# Valley-limited singlet–triplet splitting of a two-electron silicon dot

## Statement

Two electrons occupy one dot at zero magnetic field. The two lowest valley states, $a$ and $b$, have energies $\varepsilon_a<\varepsilon_b$ and share one smooth envelope. The valley splitting is $E_v=\varepsilon_b-\varepsilon_a$. Let $\Delta$ be the energy from the two-electron envelope ground state to the lowest envelope state that is antisymmetric under exchange of the electrons. If the valley splitting is the same for every envelope state and the Coulomb interaction leaves the valley index unchanged, then

$$E_T-E_S=\min(E_v,\Delta),$$

and for $E_v<\Delta$

$$\boxed{E_T-E_S=E_v.}$$

The singlet has both electrons in valley state $a$; the triplet has one in $a$ and one in $b$. No orbital exchange integral is subtracted. The intervalley part of the Coulomb interaction adds a correction, which is derived below for a product envelope.

## Conventions and model

$E_S$ and $E_T$ are the lowest singlet and triplet energies. The growth axis is $z$, and the two valleys lie at wave numbers $\pm k_0$ along it. Spin–orbit and hyperfine terms are set to zero, so spin enters through exchange symmetry alone. The lattice-periodic Bloch factors are replaced by one. With a real envelope $\phi$ that is even in $z$, the valley states are

$$\psi_a=\sqrt2\,\phi\cos k_0z,\qquad \psi_b=\sqrt2\,\phi\sin k_0z .$$

The assignment of the even function to the lower state fixes the valley phase of the model. The envelope density is

$$\phi^2=\frac{1}{\pi^{3/2}l^2b}\exp\!\left(-\frac{x^2+y^2}{l^2}-\frac{z^2}{b^2}\right),\qquad b<l.$$

The interaction is $V=C/r_{12}$ with $C=e^2/(4\pi\varepsilon_0\varepsilon_r)$, where one constant $\varepsilon_r$ serves at all wave numbers. The Coulomb integrals are

$$J_{mn}=\iint\psi_m^2(1)\,V\,\psi_n^2(2),\qquad K=\iint\psi_a(1)\psi_b(1)\,V\,\psi_a(2)\psi_b(2),$$

and $U$ is the integral with $\phi^2(1)$ and $\phi^2(2)$ as the two densities.

The setting is an isotopically enriched Si/SiGe dot with $E_v=$ 0.03 meV. Its model has these parameters:

| Parameter | Value | Origin |
|---|---|---|
| lateral length $l$ | 14 nm | assumed |
| vertical length $b$ | 2 nm | assumed |
| valley wave number $k_0$ | 9.8 nm⁻¹ | assumed |
| antisymmetric envelope excitation $\Delta$ | 0.5 meV | assumed |
| dielectric constant $\varepsilon_r$ | 11.7 | compiled value for Si at 300 K, Ioffe Institute; used as the model's constant |

## A wrong attempt

**The following derivation is wrong. Its result must not be used.**

> The singlet places both electrons in $a$:
>
> $$E_S=2\varepsilon_a+J_{aa}.$$
>
> The triplet places one electron in each valley state, with the antisymmetric spatial function $[\psi_a(1)\psi_b(2)-\psi_b(1)\psi_a(2)]/\sqrt2$:
>
> $$E_T=\varepsilon_a+\varepsilon_b+J_{ab}-K.$$
>
> Both valley states have the envelope $\phi$. Each pair of one-electron factors at the same point is therefore replaced by the smooth density:
>
> $$\psi_a^2\to\phi^2,\qquad \psi_b^2\to\phi^2,\qquad \psi_a\psi_b\to\phi^2. \tag{W}$$
>
> Hence $J_{aa}=J_{ab}=K=U$, and
>
> $$E_T-E_S=E_v+U-U-U=E_v-U.$$
>
> With $U=$ 10.1 meV the splitting becomes −10.1 meV, so the triplet is the ground state.

## The symptom

In this attempt the Coulomb energy of the triplet is $J_{ab}-K=U-U=0$. That energy is the expectation value of $V=C/r_{12}$ in a normalised two-electron state. Since $V$ is positive at every separation, its expectation value must be positive. Two electrons in one dot cannot have zero repulsion energy.

The spatial function shows the same contradiction. If $a$ and $b$ could both be represented by $\phi$, the triplet function would be proportional to $\phi(1)\phi(2)-\phi(1)\phi(2)=0$, and there would be no triplet state to which an energy could be assigned.

## The faulty line

The error is the third replacement in (W). The three products are

$$\psi_a^2=\phi^2(1+\cos qz),\qquad \psi_b^2=\phi^2(1-\cos qz),\qquad \psi_a\psi_b=\phi^2\sin qz,\qquad q=2k_0 .$$

The first two have the smooth part $\phi^2$. The third has no smooth part: it changes sign with period $2\pi/q=$ 0.321 nm. Its integral vanishes because $\phi^2$ is even and $\sin qz$ is odd, which is the orthogonality of $a$ and $b$. The replacement $\phi^2$ has integral one, so it turns a neutral exchange density into a full electron charge.

An exchange integral between two envelope orbitals contains the smooth product of those orbitals. The exchange integral between two valley states contains the oscillating product, and the Coulomb interaction enters it at wave numbers near $q$.

## Mended derivation for the product envelope

### Coulomb integrals

Write $z_1=Z+z/2$ and $z_2=Z-z/2$. For the Gaussian density, $Z$ and $z$ are independent, with variances $b^2/4$ and $b^2$. The interaction depends on relative coordinates alone. Terms that oscillate with $Z$ therefore acquire the factors

$$\langle\cos qZ\rangle=e^{-q^2b^2/8},\qquad \langle\cos 2qZ\rangle=e^{-q^2b^2/2}.$$

The larger factor is 3.8 × 10⁻⁸⁴ in the model. These terms are dropped, together with the normalisation correction $\langle\cos qz_1\rangle=e^{-q^2b^2/4}$. What remains follows from

$$\cos qz_1\cos qz_2\to\tfrac12\cos qz,\qquad \sin qz_1\sin qz_2\to\tfrac12\cos qz .$$

With $G=\langle V\cos qz\rangle$, the average being taken over $\phi^2(1)\phi^2(2)$,

$$J_{aa}=J_{bb}=U+\frac G2,\qquad J_{ab}=U-\frac G2,\qquad K=\frac G2 .$$

### Triplet and singlet energies

The triplet energy is

$$E_T=\varepsilon_a+\varepsilon_b+J_{ab}-K=\varepsilon_a+\varepsilon_b+U-G .$$

Reflection $z\to-z$ forbids coupling between the pair $aa$ and the singlet made from $a$ and $b$. The pairs $aa$ and $bb$ are coupled by $K$. Their singlet matrix is

$$\begin{pmatrix}2\varepsilon_a+U+G/2&G/2\\ G/2&2\varepsilon_b+U+G/2\end{pmatrix},$$

and its lower eigenvalue is

$$E_S=\varepsilon_a+\varepsilon_b+U+\frac G2-\sqrt{E_v^2+\frac{G^2}{4}} .$$

Subtraction gives

$$E_T-E_S=\sqrt{E_v^2+\frac{G^2}{4}}-\frac{3G}{2}. \tag{1}$$

The large integral $U$ has cancelled. To first order in $G$ the splitting is $E_v-3G/2$. One third of the correction comes from $K$; the other two thirds come from $J_{ab}-J_{aa}=-G$.

### The smooth integral $U$

The relative coordinate has a Gaussian distribution with variances $l^2,l^2,b^2$. Let $\mu$ be the cosine of its angle to the $z$ axis. Integration over the azimuth and the distance gives

$$U=\frac{C}{\sqrt{2\pi}\,l^2b}\int_{-1}^{1}\frac{d\mu}{(1-\mu^2)/l^2+\mu^2/b^2}
=C\sqrt{\frac2\pi}\,\frac{\arccos(b/l)}{\sqrt{l^2-b^2}} .$$

### The oscillating integral $G$

Insert

$$\frac1r=\frac{2}{\sqrt\pi}\int_0^\infty e^{-s^2r^2}ds .$$

The lateral average of the Gaussian factor is $1/(1+2l^2s^2)$. The vertical average is

$$\left\langle e^{-s^2z^2}\cos qz\right\rangle=\frac{1}{\sqrt{1+2b^2s^2}}\exp\!\left[-\frac{q^2b^2}{2(1+2b^2s^2)}\right].$$

With $t=\sqrt2\,bs$ and $Q=q^2b^2/2$,

$$G=\frac Cb\sqrt{\frac2\pi}\int_0^\infty\frac{e^{-Q/(1+t^2)}\,dt}{(1+t^2l^2/b^2)\sqrt{1+t^2}} .$$

For $Q\gg1$ the exponential suppresses the region $t^2\ll Q$. In the remaining region $t^2\gg1$, so the integrand becomes $(b^2/l^2)\,t^{-3}e^{-Q/t^2}$, whose integral is $b^2/(2Ql^2)$. Therefore

$$G\simeq C\sqrt{\frac2\pi}\,\frac{1}{q^2l^2b}. \tag{2}$$

In the model $Q=$ 768, and the full integral divided by the form (2) is 1.0019. Equation (2) gives $G=$ 0.652 µeV.

## Proof for a correlated envelope

The boxed result does not need a product envelope. Leave out the intervalley part of the interaction and write

$$H=H_{\rm env}(1,2)+\frac{E_v}{2}(\tau_1+\tau_2),$$

where $\tau=-1$ in valley state $a$ and $\tau=+1$ in $b$. The term $H_{\rm env}$ contains the kinetic energy with one mass tensor for both valleys, a real local confinement potential and the full Coulomb repulsion. Without a magnetic field, the ground state of such a confined two-particle Hamiltonian has no nodes. It is therefore symmetric under exchange. Let its energy be $E_0$; the lowest antisymmetric envelope state then lies at $E_0+\Delta$ with $\Delta>0$.

The product of envelope, valley and spin parts must be antisymmetric. The lowest state of each allowed kind is listed here.

| Spin | Envelope | Valley part | Lowest energy |
|---|---|---|---|
| singlet | symmetric | symmetric, $aa$ | $E_0-E_v$ |
| singlet | antisymmetric | antisymmetric, $ab-ba$ | $E_0+\Delta$ |
| triplet | symmetric | antisymmetric, $ab-ba$ | $E_0$ |
| triplet | antisymmetric | symmetric, $aa$ | $E_0+\Delta-E_v$ |

The lowest singlet is the first row, so $E_S=E_0-E_v$. The lowest triplet is the lower of the last two rows, so $E_T=E_0+\min(0,\Delta-E_v)$. Subtraction gives

$$E_T-E_S=\min(E_v,\Delta).$$

This proves the statement. Repulsion changes $E_0$ and $\Delta$, but for $E_v<\Delta$ both quantities drop out of the splitting. The assumed $\Delta$ of the model is 16.7 times $E_v$, so the two-valley triplet is the lowest one.

Up to what valley splitting does $E_T-E_S$ follow $E_v$? The plot shows $\min(E_v,\Delta)$, the result without the intervalley interaction, against $E_v$ with $\Delta$ held at 0.5 meV. The splitting equals $E_v$ up to the marked value $E_v=\Delta$ and stays constant at $\Delta$ beyond it, where the triplet with the antisymmetric envelope is the lower one.

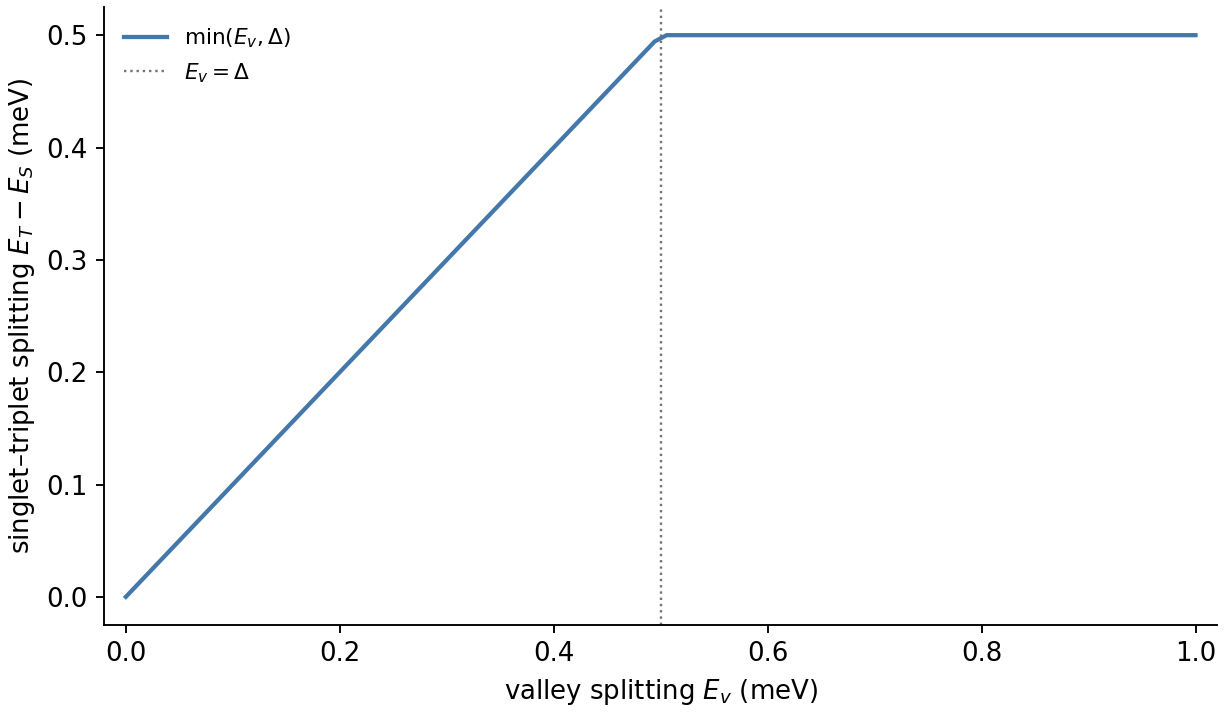

## Size of the error

The table compares the two calculations for the product envelope of the model dot.

| Quantity | Wrong attempt | Mended result |
|---|---|---|
| exchange integral $K$ | 10.1 meV | 3.26 × 10⁻⁴ meV |
| triplet Coulomb energy $J_{ab}-K$ | 0 | 10.1 meV |
| $E_T-E_S$ | −10.1 meV | 0.0290 meV |
| lower state | triplet | singlet |

The wrong splitting differs from the mended one by −10.1 meV. The magnitude of this error is 337 times the valley splitting, and the error reverses the order of the two states.

The intervalley correction in (1) is −0.976 µeV, or −3.25 percent of $E_v$. Without it the splitting is $E_v=$ 30 µeV.

The sign has a direct consequence in a magnetic field $B$. Let the field act on spin alone, with an assumed $g$ factor of 2. The lowest triplet component then falls by $g\mu_BB$ while the singlet stays fixed. They cross at

$$B_\times=\frac{E_T-E_S}{g\mu_B},$$

which is 0.251 T for the mended splitting. The wrong attempt already has the triplet below the singlet at $B=0$, and a rising field increases the separation of the lowest triplet component from the singlet, so it predicts no crossing of these two states.